# Response of a Langevin phonon run: step bias and Fourier acceleration

## Question

A Langevin run samples the phonon field of the Holstein model on a square lattice with hopping $t$, phonon frequency $\omega/t$ = 0.1 and imaginary-time slice $\Delta\tau\,t$ = 0.1. How do its relaxation time and step bias respond if we

1. double the Langevin step $\epsilon$,
2. halve $\Delta\tau$,
3. halve $\omega$,
4. double the inverse temperature $\beta$,
5. give each Fourier mode a step inversely proportional to its stiffness?

Each change starts from the same baseline and leaves the other parameters in this list fixed.

## Model

Set $\hbar=k_B=1$ and $\beta=L\Delta\tau$, with $L$ even. Each site carries an oscillator of mass $M$ whose displacement couples to the local electron density. We take the limit of zero coupling, in which the fermion determinant is independent of the field and the sites decouple. All results refer to this limit. With $x_L=x_0$, one site has the action

$$S=\frac{\Delta\tau M}{2}\sum_{l=0}^{L-1}\left[\omega^2x_l^2+\frac{(x_{l+1}-x_l)^2}{\Delta\tau^2}\right].$$

Orthonormal real Fourier modes $y_n$, $n=0,\dots,L-1$, turn it into $S=\frac12\sum_n k_ny_n^2$, with stiffnesses

$$k_n=\Delta\tau M\left[\omega^2+\frac{4\sin^2(\pi n/L)}{\Delta\tau^2}\right].$$

The softest mode is $n=0$ and the stiffest is $n=L/2$. Their ratio is

$$\kappa=\frac{k_{\max}}{k_0}=1+\frac{4}{(\omega\Delta\tau)^2}.$$

## Bias and relaxation

The update is $x_l'=x_l-\epsilon\,\partial S/\partial x_l+\sqrt{2\epsilon}\,\eta_l$, with independent standard Gaussian numbers $\eta_l$. An orthogonal transformation preserves this noise, so

$$y_n'=(1-\epsilon k_n)y_n+\sqrt{2\epsilon}\,\eta_n.$$

The variance obeys $v_n'=(1-\epsilon k_n)^2v_n+2\epsilon$. It converges for $0<\epsilon k_n<2$, to

$$v_n=\frac{1}{k_n(1-\epsilon k_n/2)}=\frac1{k_n}+\frac{\epsilon/2}{1-\epsilon k_n/2},$$

which exceeds the target $1/k_n$. The autocorrelation after $m$ steps is $(1-\epsilon k_n)^m$. Take $a=\epsilon k_{\max}<1$, so that $n=0$ is the slowest mode, and follow three quantities:

- the relaxation time in steps, $N=-1/\ln(1-\epsilon k_0)$;
- the relative variance bias of the stiffest mode, $b=a/(2-a)$;
- the relative bias $B$ of the mean square displacement, whose target at the given $\Delta\tau$ is $X=L^{-1}\sum_n1/k_n$:

$$B=\frac{\epsilon}{2LX}\sum_n\frac1{1-\epsilon k_n/2}.$$

For $a\ll1$ we have $N\approx\kappa/a$: the stiffest mode limits the step, and the softest mode then slows the run in proportion to $\kappa$. If also $\omega\Delta\tau\ll1$, $X$ approaches the thermal oscillator value $\coth(\beta\omega/2)/(2M\omega)$, and

$$N\approx\frac1{\epsilon M\omega^2\Delta\tau},\qquad b\approx\frac{2\epsilon M}{\Delta\tau},\qquad B\approx\epsilon M\omega\tanh\frac{\beta\omega}{2}.\tag{1}$$

For the baseline we assume $L$ = 200, so that $\beta t$ = 20, and we assume $a$ = 0.1. At given $a$ the mass cancels. Then $\kappa$ = 40001, $N$ = 4.00 × 10⁵ steps, $b$ = 5.26 % and $B$ = 0.0195 %.

## Predictions by reasoning

**1. Double the step.** Every mode relaxes about twice as far per step and gains about twice the excess variance. By (1), $N$ halves while $b$ and $B$ double.

**2. Halve the slice.** The potential term weakens and the coupling between slices strengthens: $k_0$ halves and $k_{\max}$ about doubles. Both $N$ and $b$ double, while $B\approx\epsilon/(2X)$ stays put. Halving $\epsilon$ to restore $b$ would leave $N$ four times its baseline, as $\kappa$ dictates.

**3. Halve the frequency.** Now $k_0$ drops fourfold and $k_{\max}$ hardly moves, so $N$ quadruples and $b$ stays put. About the same excess is divided by a larger $X$, so $B$ falls, by the factor $\tanh(\beta\omega/4)/[2\tanh(\beta\omega/2)]$.

**4. Double $\beta$.** The number of slices doubles, but $k_0$ and $k_{\max}$ contain no $L$, so $N$ and $b$ are unchanged. Cooling reduces $X$, so $B$ rises by the factor $\tanh(\beta\omega)/\tanh(\beta\omega/2)$.

**5. Fourier acceleration.** Use $\epsilon_n=h/k_n$ in both the drift and the noise of mode $n$, with $0<h<1$. Every mode then has $\epsilon_nk_n=h$, so

$$N=-\frac1{\ln(1-h)},\qquad b=B=\frac h{2-h}.$$

The dependence on $\omega\Delta\tau$ has gone. Choosing $h=a$ keeps $b$ and divides $N$ by about $\kappa$. The soft modes now carry the same relative bias as the stiffest one, so $B$ rises by the baseline ratio $b/B\approx2/[\omega\Delta\tau\tanh(\beta\omega/2)]$.

## Calculation

The table gives ratios to the baseline, calculated from the full expressions and mode sums. The predictions stand in parentheses.

| Change | $N$ ratio | $b$ ratio | $B$ ratio |
|---|---|---|---|
| 1. Double $\epsilon$ | 0.500 (1/2) | 2.11 (2) | 2.05 (2) |
| 2. Halve $\Delta\tau$ | 2.00 (2) | 2.11 (2) | 1.03 (1) |
| 3. Halve $\omega$ | 4.00 (4) | 1.00 (1) | 0.303 (0.303) |
| 4. Double $\beta$ | 1 (1) | 1 (1) | 1.27 (1.27) |
| 5. Accelerate, $h=a$ | 2.37 × 10⁻⁵ (2.50 × 10⁻⁵) | 1 (1) | 269 (263) |

Every calculated ratio lies within 6 % of its prediction. In changes 1 and 2, $b$ more than doubles because of the factor $1/(1-a/2)$ that (1) drops.

## Acceleration at equal bias

At equal $b$, acceleration divides $N$ by 4.21 × 10⁴. To keep the baseline $B$ instead, we must choose $h=2B/(1+B)$ = 3.91 × 10⁻⁴, which gives $N$ = 2560 steps. From (1) and $h\approx2B$, the predicted gain is

$$\frac{h}{\epsilon k_0}\approx\frac{2\tanh(\beta\omega/2)}{\omega\Delta\tau},$$

or 152, and the calculated gain is 156. At fixed $\beta\omega$, the saving in steps therefore scales as $(\omega\Delta\tau)^{-2}$ at equal bias of the stiffest mode, and as $(\omega\Delta\tau)^{-1}$ at equal bias of the mean square displacement.

The two scalings of the saving appear as lines of slope $-2$ and $-1$ when the gain is plotted against $\omega\Delta\tau$ on logarithmic axes, at fixed $\beta\omega$ = 2.0 and $a$ = 0.1, with $L=\beta/\Delta\tau$ treated as continuous. The calculated gains follow the predictions closely and pass through 4.21 × 10⁴ at equal $b$ and 156 at equal $B$ at the baseline $\omega\Delta\tau$ = 0.010. The finer the slice, the more acceleration saves, and the more the saving depends on which bias is held fixed.

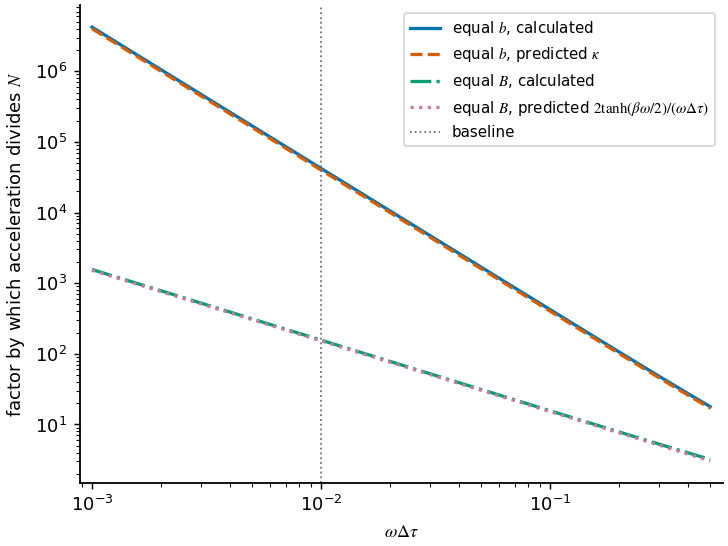

